\section*{Single scattering and the mismatch factor of a thick EUV grating}

\textbf{Student.} The Born formula for a thick grating follows the phase of each diffracted order through the depth of the absorber, yet it lets the illuminating wave reach the bottom undiminished. If the slab is thick enough for the first effect to matter, why may I drop the second?

\textbf{Lecturer.} The two effects have separate parameters, and we can compute both. Take nonmagnetic rectangular lines of width $w$, pitch $p$ and relative permittivity $1+\chi$. They stand in vacuum, run along $y$ and fill $0<z<h$, with one line centred on $x=0$. A plane wave of unit amplitude and wavenumber $k=2\pi/\lambda$ arrives along $z$ with its electric field along $y$ (TE). The time dependence is $e^{-i\omega t}$, so $\mathrm{Im}\,\chi>0$ means absorption. We follow one passage, with no mirror behind the lines. In the slab the field obeys $\nabla^2E+k^2[1+\chi b(x)]E=0$, where $b$ is 1 on a line and 0 between lines:
\begin{equation}
b(x)=\sum_m c_m e^{2\pi imx/p},\qquad c_m=\frac{\sin(\pi mf)}{\pi m},\qquad c_0=f=\frac{w}{p}.
\end{equation}
For $m\neq0$ the Fourier coefficient of the permittivity is $\varepsilon_m=\chi c_m$.

Write $E=\sum_m u_m(s)\,e^{2\pi imx/p}$ with $s=z/h$, and define
\begin{equation}
k_{z,m}=\sqrt{k^2-(2\pi m/p)^2},\qquad Q_m=k_{z,m}h,\qquad \phi=\frac{k\chi h}{2}.
\end{equation}
The root is positive for a propagating order and positive imaginary for an evanescent one, and we require that no $Q_m$ vanish. The wave equation in the slab becomes
\begin{equation}\label{eq:coupled}
u_m''+Q_m^2u_m=-2\phi Q_0\sum_n c_{m-n}u_n .
\end{equation}
The outgoing solution of $g''+Q_m^2g=-\delta(s-s')$ is $g=ie^{iQ_m|s-s'|}/(2Q_m)$, so
\begin{equation}\label{eq:integral}
u_m(s)=\delta_{m0}e^{iQ_0s}+i\phi\frac{Q_0}{Q_m}\int_0^1 e^{iQ_m|s-s'|}\sum_n c_{m-n}u_n(s')\,ds' .
\end{equation}
Behind the slab, $u_m=t_me^{iQ_ms}$ defines the transmitted amplitude $t_m$.

\textbf{Student.} Nothing has been dropped so far. Where does the assumption enter?

\textbf{Lecturer.} Under that integral. We replace the unknown $u_n(s')$ by the incident wave $\delta_{n0}e^{iQ_0s'}$. This is the assumption of single scattering: each depth is lit as though the rest of the grating were absent. Introduce the mismatch $D_m=Q_0-Q_m$ and the function
\begin{equation}
P(a)=\int_0^1e^{ias}\,ds=\frac{e^{ia}-1}{ia}=e^{ia/2}\,\mathrm{sinc}\frac a2,\qquad P(0)=1,
\end{equation}
with $\mathrm{sinc}\,x=\sin x/x$. For a propagating order $m\neq0$ the replacement gives
\begin{equation}\label{eq:first}
t_m^{(1)}=i\phi\frac{Q_0}{Q_m}c_mP(D_m),\qquad
|t_m^{(1)}|=\frac{k^2|\varepsilon_m|h}{2k_{z,m}}\left|\mathrm{sinc}\frac{(k_{z,0}-k_{z,m})h}{2}\right| .
\end{equation}
This holds the full dependence on $D_m$ and the first power of $\phi$. Your objection concerns the higher powers of $\phi$.

\textbf{Student.} Then a small $\chi$ is not enough, because $\phi$ also contains $kh$. Why should the expansion converge for a slab many wavelengths thick?

\textbf{Lecturer.} Measure a field by the largest value of $(\sum_n|u_n(s)|^2)^{1/2}$ in the slab. The sum over $n$ in Eq.~\eqref{eq:integral} multiplies the field by $b(x)$, which by Parseval's theorem cannot increase this norm. The exponential has modulus at most 1, and the interval has length 1. Each iteration therefore multiplies the norm by at most
\begin{equation}\label{eq:eta}
\eta=\frac{|\phi|\,Q_0}{\min_n|Q_n|}.
\end{equation}
For $\eta<1$ the series converges by comparison with a geometric series. The first correction to Eq.~\eqref{eq:first} is its next term.

\textbf{Student.} For that term you need the once-scattered field inside the slab, and there it travels both ways.

\textbf{Lecturer.} The modulus $|s-s'|$ takes care of both directions. A first scattering at depth $s'$ turns order 0 into order $n$, and a second at depth $s$ turns $n$ into $m$. Inserting the first iterate into Eq.~\eqref{eq:integral} gives
\begin{equation}\label{eq:second}
t_m^{(2)}=(i\phi)^2\frac{Q_0}{Q_m}\,\sigma_m,\qquad
\sigma_m=\sum_n\frac{Q_0}{Q_n}\,c_{m-n}c_n\,J_{mn},
\end{equation}
where
\begin{equation}
J_{mn}=\int_0^1ds\int_0^1ds'\;e^{-iQ_ms}\,e^{iQ_n|s-s'|}\,e^{iQ_0s'} .
\end{equation}
Split the square along its diagonal, $J_{mn}=J^+_{mn}+J^-_{mn}$, and put $v=|s-s'|$. In the forward part, $s'<s$, the phase is $D_ms+(Q_n-Q_0)v$, with $s$ running from $v$ to 1. In the backward part, $s'>s$, it is $D_ms+(Q_n+Q_0)v$, with $s$ running from 0 to $1-v$. Integrate over $s$ and then over $v$:
\begin{equation}\label{eq:J}
\begin{aligned}
J^+_{mn}&=\frac{e^{iD_m}P(Q_n-Q_0)-P(Q_n-Q_m)}{iD_m},\\
J^-_{mn}&=\frac{e^{iD_m}P(Q_n+Q_m)-P(Q_n+Q_0)}{iD_m}.
\end{aligned}
\end{equation}
The sum includes the evanescent orders. For $Q_n=i\kappa_n$ the double integral obeys $|J_{mn}|\le2/\kappa_n$. Since $\kappa_n$ grows as $|n|$ and each Fourier coefficient is bounded by a multiple of $1/|n|$, the terms fall at least as fast as $n^{-4}$.

Wherever $t_m^{(1)}\neq0$, the relative correction is
\begin{equation}\label{eq:ratio}
r_m=\frac{t_m^{(2)}}{t_m^{(1)}}=\frac{i\phi}{2}\,S_m,\qquad S_m=\frac{2\sigma_m}{c_mP(D_m)} .
\end{equation}
The factor $S_m$ depends on the geometry and the wavelength and is independent of $\chi$. To first order in $\phi$, the magnitude of the amplitude changes by the fraction $\mathrm{Re}\,r_m$, the power in that order by $2\,\mathrm{Re}\,r_m$, and the phase by $\mathrm{Im}\,r_m$.

\textbf{Student.} That is a lot of machinery for attenuation. Could I just let the waves travel through the mean permittivity $1+f\chi$?

\textbf{Lecturer.} That keeps the two paths that contain $c_0$, namely $n=0$ and $n=m$. Using $e^{iD}P(-D)=P(D)$, their forward parts are
\begin{equation}
J^+_{m0}=\frac{e^{iD_m}-P(D_m)}{iD_m},\qquad J^+_{mm}=\frac{P(D_m)-1}{iD_m},
\end{equation}
and these add up to $P(D_m)$. If we discard the backward parts and set the weight $Q_0/Q_n$ to 1, the two paths contribute $2f$ to $S_m$.

Now compare this with the sum over all paths in the thin-screen limit, in which every $Q_n$ is set equal to $Q_0$ and the backward parts are again discarded. Then $P=1$, and $J^+_{mn}=1/2$ is the area of a triangle. Because $b^2=b$, the convolution theorem gives $\sum_nc_{m-n}c_n=c_m$, so
\begin{equation}\label{eq:screen}
S_m=1,\qquad r_m=\frac{i\phi}{2}=\frac{ik\chi h}{4}.
\end{equation}
The same ratio follows from a screen with transmission $e^{i\phi b}=1+(e^{i\phi}-1)b$ on expanding $e^{i\phi}-1$. For $f=1/4$ your mean permittivity supplies half of this correction. The other half comes from paths through other diffracted orders.

\textbf{Student.} Then give me the size for silicon lines, 25 nm wide at 100 nm pitch.

\textbf{Lecturer.} That is $f=1/4$. Take $\lambda=13.5$ nm and $h=100$ nm, and represent the silicon by a model material with an assumed $\chi=-0.002+0.004\,i$ at this wavelength. The numbers that follow belong to this model.

We have $Q_0=46.5$ and $|\phi|=0.104$. Orders up to $|n|=7$ propagate, and $|Q_7|$ is the smallest of the $|Q_n|$. Equation~\eqref{eq:eta} gives $\eta=0.318$, so the series converges. The screen estimate, Eq.~\eqref{eq:screen}, predicts a change of $-4.65$\,\% in magnitude and of $-1.33$ degrees in phase for each order with $c_m\neq0$. Equations~\eqref{eq:second} to \eqref{eq:ratio}, summed over $|n|\le20$, give the following values, with $|t_m^{(1)}|$ in percent of the incident amplitude.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$m$ & $\mathrm{sinc}(D_m/2)$ & $|t_m^{(1)}|$ (\%) & $\mathrm{Re}\,S_m$ & $\mathrm{Im}\,S_m$ & $\mathrm{Re}\,r_m$ (\%) & $\mathrm{Im}\,r_m$ (deg)\\
\hline
1 & $0.992$ & $2.35$ & $0.86$ & $-0.13$ & $-4.3$ & $-0.8$\\
2 & $0.880$ & $1.51$ & $1.00$ & $0.03$ & $-4.6$ & $-1.4$\\
3 & $0.457$ & $0.391$ & $1.65$ & $0.56$ & $-6.4$ & $-3.7$\\
\hline
\end{tabular}
\end{center}

Negative orders have the same values by symmetry. Extending the sum to $|n|\le40$ changes $\sigma_1$ by less than one part in a thousand. For orders 1 and 2, $S_m$ lies within a quarter of the screen value 1. For order 3 the correction is larger in modulus than the screen estimate, by the factor $1.74$.

\textbf{Student.} So my objection stands for order 1. The sinc hardly differs from 1 there, and the term you dropped is larger than the effect you kept.

\textbf{Lecturer.} For order 1 it does. The mismatch factor lowers that amplitude by $0.75$\,\%, whereas the second scattering lowers it by $4.3$\,\%. For orders 2 and 3 the ranking is reversed: the mismatch removes $12$\,\% and $54$\,\%, more than the corrections in the table. Notice also that
\begin{equation}
\mathrm{Re}\,r_m=-\tfrac12\left(\mathrm{Im}\,\phi\;\mathrm{Re}\,S_m+\mathrm{Re}\,\phi\;\mathrm{Im}\,S_m\right).
\end{equation}
Since $S_m$ is complex, lines without any absorption would still change the magnitude at this order, an effect that the screen estimate misses.

\textbf{Student.} Convergence does not tell me that two terms suffice. How large is the rest of the series?

\textbf{Lecturer.} Keep the fifteen propagating orders in Eq.~\eqref{eq:coupled} and solve that system directly. Its coefficients are constant in the slab, so a matrix exponential carries the $u_m$ and $u_m'$ from one face to the other. The conditions that the incident wave is the sole incoming wave are
\begin{equation}
u_m'(0)+iQ_mu_m(0)=2iQ_0\,\delta_{m0},\qquad u_m'(1)-iQ_mu_m(1)=0 .
\end{equation}
The resulting $t_m$ contains all powers of $\phi$. With Eq.~\eqref{eq:second} restricted to the same fifteen orders, the remainder $|t_m-t_m^{(1)}-t_m^{(2)}|$ is $3.2$\,\%, $3.3$\,\% and $3.9$\,\% of $|t_m^{(2)}|$ for $m=1$, 2 and 3. In each case it is below a tenth of the correction.

\textbf{Student.} But your ratio divides by $c_mP(D_m)$, and either factor can vanish. At this duty cycle $c_4=0$. Is order 4 dark or not?

\textbf{Lecturer.} There we use Eq.~\eqref{eq:second} itself. In the screen limit the paths into order 4 cancel, because $\sum_nc_{4-n}c_n=c_4=0$. In the thick slab each path carries its own weight $J_{4n}Q_0/Q_n$, and the cancellation fails. We find $|t_4^{(2)}|=0.0042$\,\% of the incident amplitude. The leading term of this order is thus quadratic in $\chi$.

\textbf{Student.} And at a zero of the sinc? Does the second scattering move the zero, or fill it?

\textbf{Lecturer.} The first zero lies at the thickness $h_*=2\pi/(k_{z,0}-k_{z,m})$, where $D_m=2\pi$. Since $P'(2\pi)=1/(2\pi)$ and $D_m$ is proportional to $h$, near that thickness $P(D_m)$ equals $(h-h_*)/h_*$ to first order. Adding the two Born terms gives
\begin{equation}\label{eq:null}
t_m\simeq i\phi\frac{Q_0}{Q_m}c_m\left[\frac{h-h_*}{h_*}+\rho\right],\qquad \rho=\frac{i\phi\,\sigma_m}{c_m},
\end{equation}
with $\phi$ and $\sigma_m$ evaluated at $h_*$. For offsets $(h-h_*)/h_*$ of the order of $|\rho|$, the omitted terms are of third order in $\chi$. A change of thickness can cancel the real part of $\rho$ and leaves its imaginary part. To this order the minimum has the position and height
\begin{equation}
h_{\min}=h_*(1-\mathrm{Re}\,\rho),\qquad |t_m|_{\min}=|\phi|\frac{Q_0}{Q_m}\,|c_m|\,|\mathrm{Im}\,\rho| .
\end{equation}

For order 3 of our model, $h_*=157.6$ nm, and there $\eta=0.501$ is still below 1. We obtain $\mathrm{Re}\,\rho=0.0081$ and $\mathrm{Im}\,\rho=0.023$, so the zero is both moved and filled. The minimum is displaced by $-1.3$ nm and has a height of $0.031$\,\% of the incident amplitude. That is $7.1$\,\% of the largest value that Eq.~\eqref{eq:first} allows this order at any thickness, $k^2|\varepsilon_3|/[k_{z,3}(k_{z,0}-k_{z,3})]$.

The amplitude $|t_3|$ is plotted against the thickness near $h_*$ for our model lines, with $w=25$ nm, $p=100$ nm and $\lambda=13.5$ nm held fixed. Single scattering, Eq.~\eqref{eq:first}, falls to a sharp zero at $h_*$. With the second scattering included as in Eq.~\eqref{eq:null}, the zero becomes a rounded minimum of 0.031\,\% at the smaller thickness $h_{\min}=156.3$ nm.

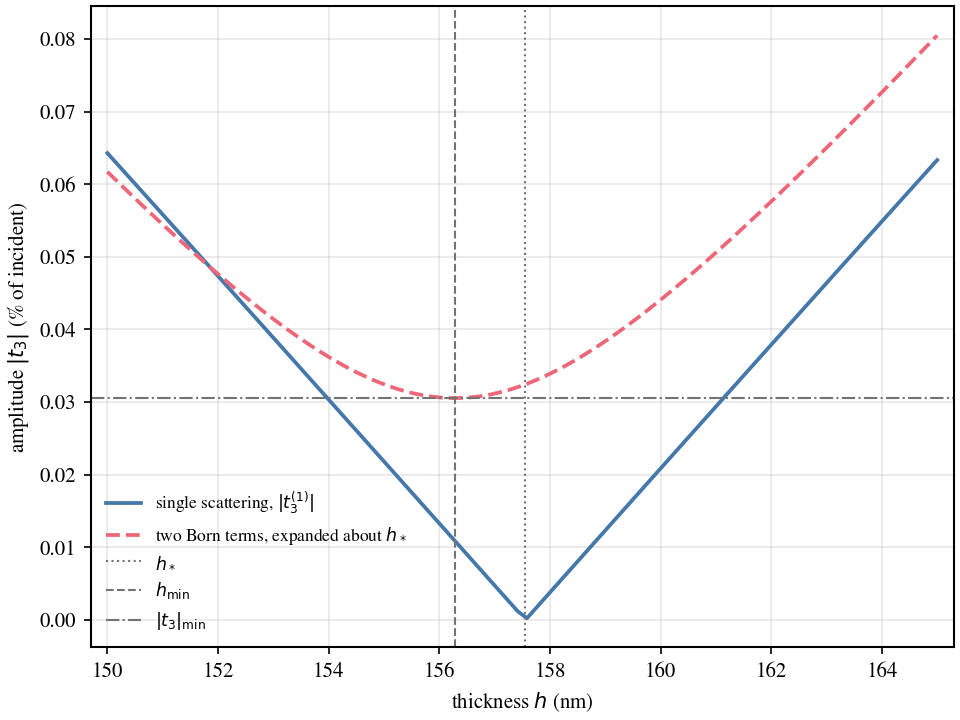

\textbf{Student.} Then under which premises may I use the sinc formula?

\textbf{Lecturer.} We derived it for a propagating order $m\neq0$ of nonmagnetic lines in vacuum, in TE polarization at normal incidence, with no order at grazing exit. For $\eta<1$ it is the first term of a convergent series. The second term is small beside it when $k|\chi|h\,|S_m|/4\ll1$, and in our model that quantity is $0.045$, $0.052$ and $0.091$ for orders 1, 2 and 3. At a zero of $c_m$ or of the sinc the first term vanishes, and the series for the amplitude begins with Eq.~\eqref{eq:second}.